One random asperity and the linear growth of real contact area

A rough polymer film is pressed on flat silicon. The smallest model of this contact has one asperity, and its height is random. Cover the text below each question until you have written down your own answer.

1. The model

The film carries one spherical cap with tip radius R. Its tip stands at height z above a reference plane in the film, with the exponential probability density

φ(z) = (1/s) exp(−z/s) for z ≥ 0.

The length s is the height scale. The silicon surface is a plane at separation d ≥ 0 from the reference plane. If z > d, the tip is compressed by δ = z − d. If z ≤ d, there is no contact.

The premises are frictionless contact without adhesion, linear isotropic elasticity, and Hertz's laws for every compression δ > 0:

a² = Rδ
area A₁ = πa² = πRδ
load F₁ = (4/3) E* √R δ^(3/2)

Here a is the contact radius, and "real contact area" means the projected area πa². The contact modulus E* follows from the Young's moduli E and Poisson ratios ν of the two bodies:

1/E* = (1 − ν_f²)/E_f + (1 − ν_Si²)/E_Si.

Predict: the height is now held fixed and the load on this one asperity is doubled. Does its area double?

It does not. Eliminating δ gives

A₁ = πR [(3/4) F₁/(E*√R)]^(2/3),

so the area grows by the factor 2^(2/3) = 1.59. A linear law has to come from the heights.

2. What the silicon plane meets

Keep d fixed and average over the random height. The probability of contact is

P(z > d) = exp(−d/s).

Predict: the plane moves closer to the film. How does the mean compression of a touching asperity change?

It stays the same. Divide the density at z = d + δ by the contact probability:

φ(d + δ)/P(z > d) = (1/s) exp(−δ/s).

The separation has cancelled. A touching asperity has an exponentially distributed compression with mean s at every d ≥ 0. Approach changes the probability of contact and leaves the distribution of compressions among contacts as it was.

3. The two averages

Two moments of this distribution are needed:

⟨δ⟩ = s
⟨δ^(3/2)⟩ = Γ(5/2) s^(3/2) = (3√π/4) s^(3/2).

Multiply each by its Hertz prefactor and by the contact probability. The mean area and mean load, with non-contact counted as zero, are

A(d) = πRs exp(−d/s)
F(d) = √π E* √R s^(3/2) exp(−d/s).

Predict: what remains when you divide them?

The exponentials cancel, and

A/F = κ, with κ = √(πR/s)/E*.

Thus A = κF. The mean area is proportional to the mean load, although each single contact follows a 2/3 power. To double both means, the plane must approach by s ln 2, provided that d stays nonnegative.

4. A trap in the averaging

Predict: could you instead average the ratio A₁/F₁ over the touching asperities?

That answers a different question. For one contact,

A₁/F₁ = 3π√R/(4E*√δ).

Since ⟨δ^(−1/2)⟩ = √(π/s), the average of this ratio is (3π/4)κ, which is 2.36 times κ. The total area divided by the total load is a ratio of sums, so the ratio of means is the one required here.

5. Numbers for a film on silicon

The film is a model polymer in the role of polyimide. Its assumed parameters are E_f = 3 GPa, ν_f = 0.35, R = 20 µm and s = 10 nm.

For silicon, the compiled values by Oses 2018 are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. The model replaces the cubic crystal by an isotropic solid with the Voigt-average bulk modulus K and shear modulus G:

K = (C11 + 2C12)/3 = 97.8 GPa
G = (C11 − C12 + 3C44)/5 = 68.0 GPa.

The silicon term in 1/E* then contains

E_Si/(1 − ν_Si²) = 4G(K + G/3)/(K + 4G/3) = 174 GPa.

Together with the film this gives E* = 3.35 GPa.

Predict: the separation is reduced from 30 nm to 10 nm. Which of the three quantities A, F and A/F change?

At d = 30 nm:
A = 0.0313 µm²
F = 1.32 × 10⁻⁶ N
A/F = 0.0236 per MPa

At d = 10 nm:
A = 0.231 µm²
F = 9.78 × 10⁻⁶ N
A/F = 0.0236 per MPa

Area and load both grow by the factor 7.39, and their ratio stays at κ. Its inverse, 1/κ = 42.3 MPa, is the mean load divided by the mean real area.

The mean area follows a straight line through the origin, while the area of a single asperity of fixed height rises along a curve that flattens as the load grows. Each area is plotted against its own load, F for the mean and F₁ for the single contact, with R = 20 µm and E* = 3.35 GPa held fixed in both and s = 10 nm in the mean.

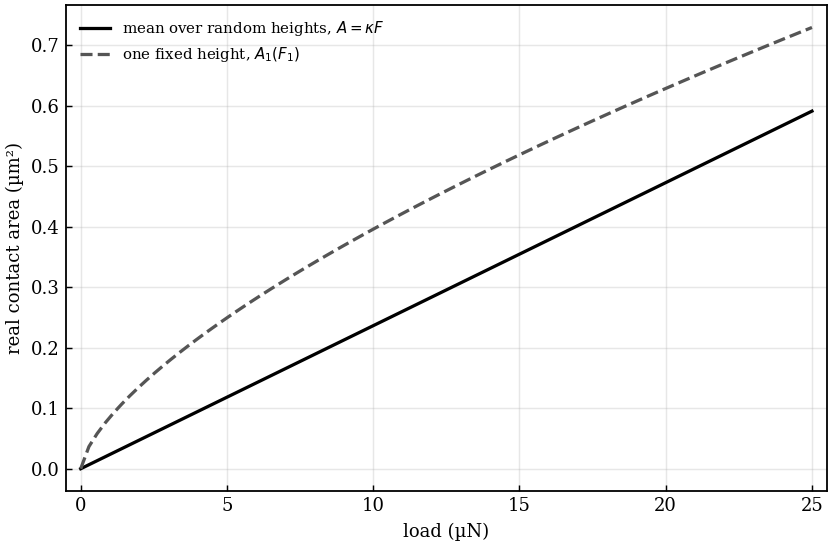

6. From one asperity to the general statement

Now let N asperities share the same silicon plane. They have equal R and the same height density, and each deforms without elastic influence from the others. The density needs an exponential form in its upper tail alone:

φ(z) = C exp(−z/s) for z ≥ z₀.

Below z₀ it may have any normalizable form. Choose d ≥ z₀, so that every touching tip belongs to the tail.

Predict: which of N, C and z₀ will appear in the area-to-load ratio?

None of them. Integration over the tail gives the mean totals

A_tot = πR N C s² exp(−d/s)
F_tot = √π E* √R N C s^(5/2) exp(−d/s)

and hence

A_tot/F_tot = √(πR/s)/E* = κ.

The one-asperity model is the case N = 1, C = 1/s, z₀ = 0. It has exactly the general ratio because N and C multiply both totals alike.

These are means over the heights. If the heights are independent and d is fixed, the law of large numbers makes the ratio of the actual sums converge to κ as N → ∞.

7. Same pressure, different asperity density

Let the nominal pressure p be the mean load per unit nominal area. Dividing A_tot and F_tot by the nominal area gives

real area fraction = κp.

Take p = 0.1 MPa and an assumed nominal area of 100 µm² per asperity, with the height density of section 1. The load per asperity is p times this area. Solving F(d) for the separation gives d = 9.77 nm, and the real area fraction is 0.236 %.

Predict: the asperity density is doubled at the same pressure. What happens to the separation and to the area fraction?

Each asperity now carries half the mean load, so the plane stands farther away by s ln 2, at d = 16.7 nm. The area fraction is again 0.236 %. The separation adjusts to the density, while κ contains neither.

8. Check yourself

Question: s is halved while R, E* and p are kept, and the new separation still lies in the exponential tail. By what factor does the real area fraction change?

Answer: κ is proportional to s^(−1/2), so the fraction grows by √2 = 1.41. The mean area per touching asperity, πRs, is halved. The mean load per touching asperity, proportional to s^(3/2), falls by the larger factor 2^(3/2) = 2.83. The same pressure therefore needs 2^(3/2) times as many contacts, and 2^(3/2)/2 = √2.